Dear colleague,

Here is how the probability that the emission line of your CdSe dot stays blue of its starting energy responds to five changes of conditions.

**Model and theorem**

Read the line instantaneously and without error at intervals $\tau$, and let $x_n$ be its energy shift after $n$ intervals, positive toward the blue. I assume stationary, independent increments, with the jump $\eta$ over one interval drawn from the Cauchy density

$$f(\eta)=\frac{1}{\pi}\frac{\gamma}{(\eta-\mu)^2+\gamma^2}.$$

Here $\gamma$ is the half-width and the median $\mu$ is the drift per interval. All predictions below belong to this model.

The survival probability $q_n$ is the probability that $x_1,\dots,x_n$ are all positive, with $q_0=1$. For independent, identically distributed, continuous jumps, the Sparre Andersen theorem states, for $|z|<1$,

$$Q(z)=\sum_{n=0}^\infty q_nz^n=\exp\left(\sum_{k=1}^\infty\frac{p_k}{k}z^k\right),\qquad p_k=\mathrm{Prob}(x_k>0).$$

Differentiating gives $nq_n=\sum_{k=1}^n p_kq_{n-k}$. Every term is positive, which yields a sign rule: raising some of $p_1,\dots,p_n$ and lowering none raises $q_n$.

One jump has the characteristic function $e^{i\mu s-\gamma|s|}$, so $x_k$ is Cauchy distributed with median $k\mu$ and half-width $k\gamma$. Hence, for every $k$,

$$p_k=\rho=\frac12+\frac1\pi\arctan\frac{\mu}{\gamma}.$$

Then $Q=(1-z)^{-\rho}$, and the binomial series gives

$$q_n=\prod_{j=0}^{n-1}\frac{j+\rho}{j+1}=\frac{\Gamma(n+\rho)}{\Gamma(\rho)\,n!}\sim\frac{n^{\rho-1}}{\Gamma(\rho)},$$

where $\sim$ means that the ratio tends to one as $n\to\infty$.

My reference run has $n$ = 100 intervals of 1 s, no drift, and an assumed $\gamma$ = 0.2 meV. With $\rho=1/2$,

$$q_n=\binom{2n}{n}4^{-n}\sim\frac{1}{\sqrt{\pi n}},$$

and the reference survival probability is 0.0563.

**1. What if you screen the jumps?**

Assume that the jumps are linear Stark shifts from distant charges in the surrounding host. Their field is uniform across the dot, and their rearrangements are the same in any host. Model the dot as an isotropic sphere with the static dielectric constant of bulk CdSe, $\varepsilon$ = 9.5 (compiled value, Rakita 2019).

In a host of dielectric constant $\varepsilon_h$, the applied field scales as $1/\varepsilon_h$, and the field inside the sphere is $3\varepsilon_h/(\varepsilon+2\varepsilon_h)$ times the applied field. Thus $\gamma\propto1/(\varepsilon+2\varepsilon_h)$. Raising $\varepsilon_h$ from an assumed 2 to an assumed 6 reduces $\gamma$ to 0.126 meV.

Expect no effect, because rescaling all jumps changes the sign of no $x_k$. Indeed $\rho$ remains $1/2$ and $q_n$ remains 0.0563. Every symmetric continuous jump law has $p_k=1/2$, so symmetric Gaussian jumps or any other symmetric Lévy flight give this same value.

**2. What if you read twice as often?**

Keep the duration at 100 s. The new readings include the old ones and add chances to catch the line on the red side, so survival should fall.

Halving $\tau$ halves $\gamma$ and leaves $\rho=1/2$, so the change comes from doubling $n$:

$$\frac{q_{2n}}{q_n}=\prod_{j=n}^{2n-1}\frac{j+1/2}{j+1}\longrightarrow\frac1{\sqrt2}\quad(n\to\infty).$$

Survival drops to 0.0399, a loss of 29.2%.

**3. What if the line drifts?**

Return to the reference interval and host, and add an assumed drift $\mu$ = ±0.05 meV. A blue drift raises every $p_k$, so it should raise survival; a red drift should lower it.

Differentiating the logarithm of the product gives the linear response

$$\chi_n=\left.\frac{\partial\ln q_n}{\partial(\mu/\gamma)}\right|_{\mu=0}=\frac1\pi\sum_{j=0}^{n-1}\frac{1}{j+1/2}\sim\frac{\ln n}{\pi}.$$

The logarithmic growth expresses a change in the decay exponent $1-\rho$. For your run $\chi_n$ = 2.09, so the first-order relative change is ±52%. The full formula gives:

| Drift | Exponent $1-\rho$ | $q_n$ | Change from reference |
|---|---|---|---|
| blue | 0.422 | 0.0928 | +65% |
| red | 0.578 | 0.0332 | −41% |

**4. What if you screen a drifting line?**

Repeat the change of host while holding $\mu$ fixed. Survival depends on $\mu/\gamma$, so narrower jumps act as a stronger drift, and the response should now have the sign of $\mu$.

The ratio $|\mu|/\gamma$ grows from 0.250 to 0.398. With blue drift, $q_n$ rises by 30% to 0.121. With red drift, it falls by 26% to 0.0245. Within the model, a response to screening therefore reveals a drift and its direction.

**5. What if the drifting line loses its heavy tails?**

Take the blue drift of case 3, but make the jumps Gaussian with mean $\mu$ and standard deviation $\sigma$. Choosing $\sigma$ = 0.254 meV keeps $p_1$ at its Cauchy value, 0.578.

The Cauchy spread $k\gamma$ kept pace with the displacement $k\mu$, whereas the Gaussian spread $\sigma\sqrt k$ falls behind. Hence $p_k$ now increases with $k$, and the sign rule predicts higher survival for $n\ge2$. Explicitly,

$$1-p_k=\frac12\operatorname{erfc}\left(\frac{\mu}{\sigma}\sqrt{\frac k2}\right)\le\frac12e^{-k\mu^2/2\sigma^2}.$$

The sequence $q_n$ is nonincreasing and bounded below, so it has a limit, which Abel's theorem gives as

$$q_\infty=\lim_{z\to1^-}(1-z)Q(z)=\exp\left(-\sum_{k=1}^\infty\frac{1-p_k}{k}\right).$$

The bound on $1-p_k$ makes the sum converge, and $q_\infty$ = 0.248: with this probability, every future reading is blue of the start. Since $q_n\ge q_\infty$, survival in your run exceeds the Cauchy value 0.0928 by a factor of at least 2.7, to two figures. The ratio grows without bound as the run lengthens, because the Cauchy survival probability decays to zero as $n^{\rho-1}$.

The Cauchy survival curves fan out into straight lines of slope $\rho-1$ on logarithmic axes, and all of them sink below the limit $q_\infty$ = 0.248 of the blue-drifting Gaussian line. The plot shows $q_n$ against $n$ for no drift and for $\mu$ = ±0.05 meV, both in the reference host ($\gamma$ = 0.2 meV) and in the screening host ($\gamma$ = 0.126 meV). Screening widens the fan but leaves the curve without drift unchanged.

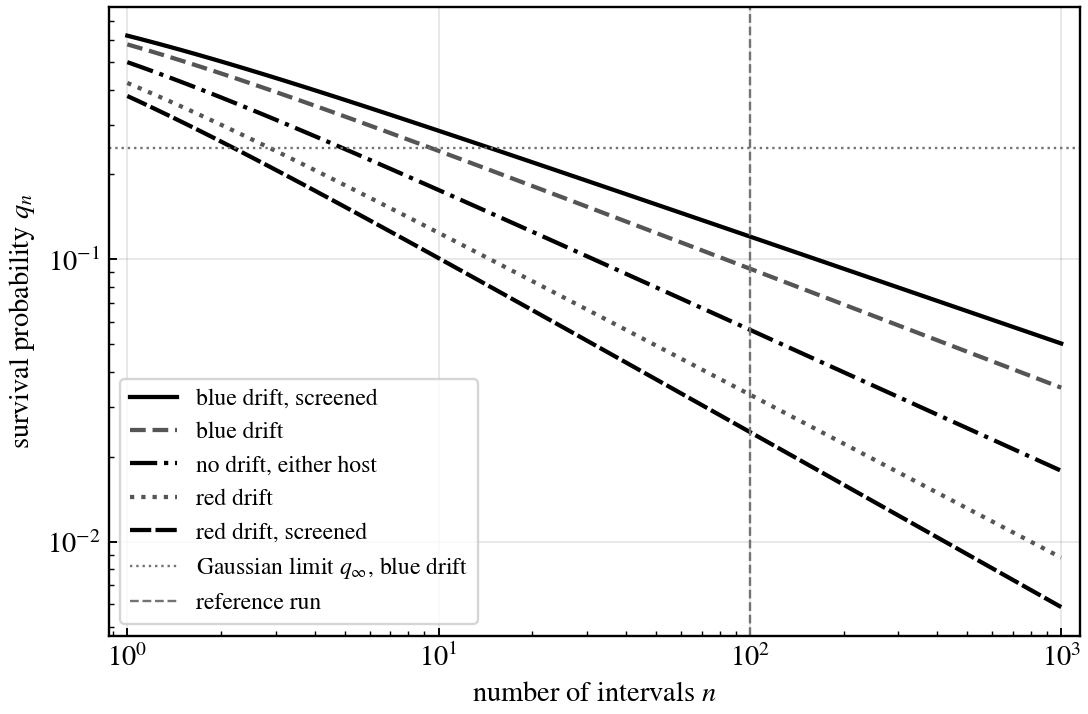

With best regards